Office hours: does resistance drift need a flat barrier spectrum?

Student: You describe the resistance of a melt-quenched Ge2Sb2Te5 cell by R = R0 (t/t0)^ν. If each relaxing defect decays exponentially, where does a power law come from?

Lecturer: From a spread of barriers. Here are the premises. Defects relax independently and irreversibly, each over its own barrier E, with time constant τ(E) = τ0 exp(E/kT_A) at the annealing temperature T_A. All are unrelaxed at t = 0. There are g(E) dE defects with barriers between E and E + dE, and each one that relaxes raises the activation energy of conduction, Ea, by the same amount δ. With c(E) = δ g(E), a pure number,

Ea(t) = Ea(0) + ∫ c(E) [1 − exp(−t/τ(E))] dE, E from 0 to ∞.

The resistance is read at temperature T_R as R = R∞ exp(Ea/kT_R), with R∞ constant in time. If T_R differs from T_A, the reading is taken to be so brief that it adds no relaxation.

Student: And the short derivation?

Lecturer: Replace the square bracket by a step: 1 below the front E* = kT_A ln(t/τ0), and 0 above it. Then take c(E) to be a constant c, which is the flat spectrum. Ea has risen by cE*, so ln R grows by (c T_A/T_R) ln(t/t0) between t0 and t. That is the power law, with ν = c T_A/T_R.

Student: Those are two shortcuts, a step and a flat spectrum. I suspect the step. A real exponential is not that sharp.

Lecturer: Then keep the exponential. Define y = (t/τ0) exp(−E/kT_A), so the bracket is 1 − exp(−y), and its derivative with respect to ln t is y exp(−y). The local drift exponent is therefore

ν(t) = d ln R/d ln t = (1/kT_R) ∫ c(E) y exp(−y) dE.

Change variable from E to y. Since dE = −kT_A dy/y,

ν(t) = (T_A/T_R) ∫ c(E) exp(−y) dy, y from 0 to t/τ0,

where E = kT_A [ln(t/τ0) − ln y]. For constant c the integral gives

ν(t) = (c T_A/T_R) [1 − exp(−t/τ0)].

Once t ≫ τ0, the bracket tends to 1. The step has not spoiled the exponent.

Student: So the flat spectrum carries the weight. It enters when c comes out of the integral?

Lecturer: Yes. Now leave it inside, and let the spectrum have a slope. To first order about an energy E0,

c(E) = c0 [1 + (E − E0)/w].

The energy w measures flatness: c would change by c0 over a distance w. Positive w means more defects at higher barriers, negative w means fewer, and a flat spectrum is the limit |w| → ∞. I take this linear form to hold over the barriers that contribute to the integral.

Student: Then you need the average of ln y with weight exp(−y).

Lecturer: For t ≫ τ0 the upper limit can go to infinity, and that average is −γ, where γ = 0.5772 is Euler's constant. The blurred front thus samples the linear spectrum at kT_A [ln(t/τ0) + γ]. Choose E0 to be this energy at the reference time t0. With ν0 = c0 T_A/T_R,

ν(t) = ν0 [1 + (kT_A/w) ln(t/t0)].

Integrate over ln t, writing L = ln(t/t0):

ln(R/R0) = ν0 L + ν0 (kT_A/2w) L².

The first term is the power law. The second is the first correction for a spectrum that is not flat.

Student: A formula can hide a large number. Put in the cell.

Lecturer: Take ν0 = 0.1 at t0 = 1 s as the given drift exponent, and anneal and read at the same temperature, 300 K. Follow the drift to t = 10⁶ s. For the model I assume τ0 = 10⁻¹³ s and w = 3 eV. The front starts at E0 = 0.789 eV and advances by kT_A L = 0.357 eV.

Student: So the exponent changes by the ratio of that advance to w.

Lecturer: By that fraction, 11.9 percent. It rises from 0.1 to 0.112. The pure power law gives R/R0 = 3.98. The correction multiplies this by 1.086, giving 4.32.

Student: But you chose w. With another choice you could have told me any number.

Lecturer: That is why the size belongs to the model. The correction to ln R scales as 1/w, so doubling w halves it, and reversing the sign of w reverses it. You can also turn the formula round. If the local exponent is ν0 at t0 and ν1 at t, then

w = kT_A L ν0/(ν1 − ν0).

Within these premises, a change of exponent measures the slope of the spectrum.

Student: Suppose my log-log plot is straight to within 3 percent in R. Surely that makes the spectrum flat?

Lecturer: Check the curve against the straight line joining its endpoints. Let L1 be the value of L at the final time. The line has slope ν0 [1 + kT_A L1/(2w)], so the curve minus the line is

ν0 (kT_A/2w) L (L − L1).

Its magnitude is greatest at L = L1/2, where the difference in ln R is −ν0 kT_A L1²/(8w). With our numbers, R lies below the line by at most 2.03 percent. Your plot would pass as straight, although the local exponent has changed by 11.9 percent. To test flatness, compare exponents at early and late times.

How can the drift look straight while its exponent keeps changing? For ν0 = 0.1 at t0 = 1 s, T_A = T_R = 300 K and w = 3 eV, the plot shows the relative difference of R from the line joining its endpoints, and that of the local exponent from ν0. The first dips and returns to zero without reaching your tolerance of 3 percent, while the second climbs steadily with ln t.

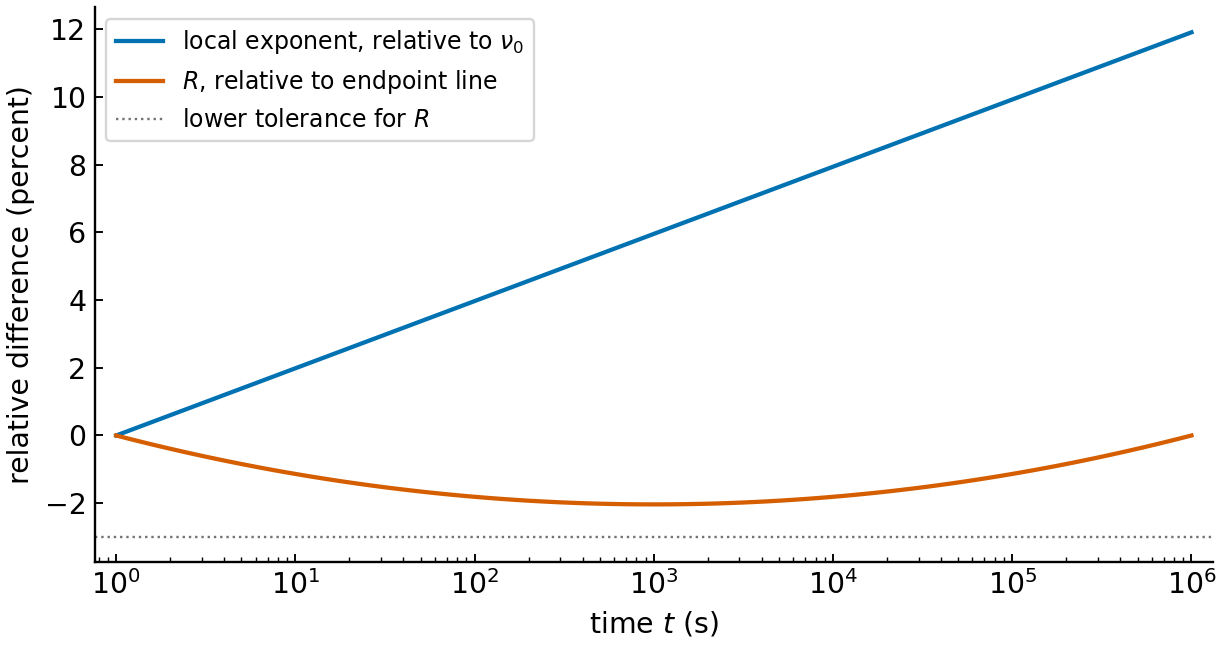

Student: One more objection. You gave every barrier the same attempt time. What if the attempt time follows a Meyer-Neldel rule?

Lecturer: Then write τ(E) = τ00 exp(E/kT_A − E/kT_MN), with T_A < T_MN. The two energy terms combine into E/kΘ, where

Θ = T_A/(1 − T_A/T_MN).

The derivation runs as before with Θ in place of T_A and τ00 in place of τ0. T_R stays, because it came from the reading. For a flat spectrum

ν = c Θ/T_R = (c/T_R) T_A/(1 − T_A/T_MN).

At fixed T_R and c, this is proportional to T_A/(1 − T_A/T_MN). If annealing and reading share one temperature T, it becomes ν = c/(1 − T/T_MN).

Student: Does that make the spectrum's slope matter less?

Lecturer: More, if we hold ν0 and w fixed. The front now advances by kΘL, so the fractional change of the exponent is kΘL/w. Assume T_MN = 900 K, and adjust c0 so that ν0 is still 0.1. Let w keep its value at the new E0. Then Θ = 450 K, and over the same interval the exponent rises by 17.9 percent instead of 11.9 percent. The correction to ln R grows by the same factor, 1/(1 − T_A/T_MN) = 1.50.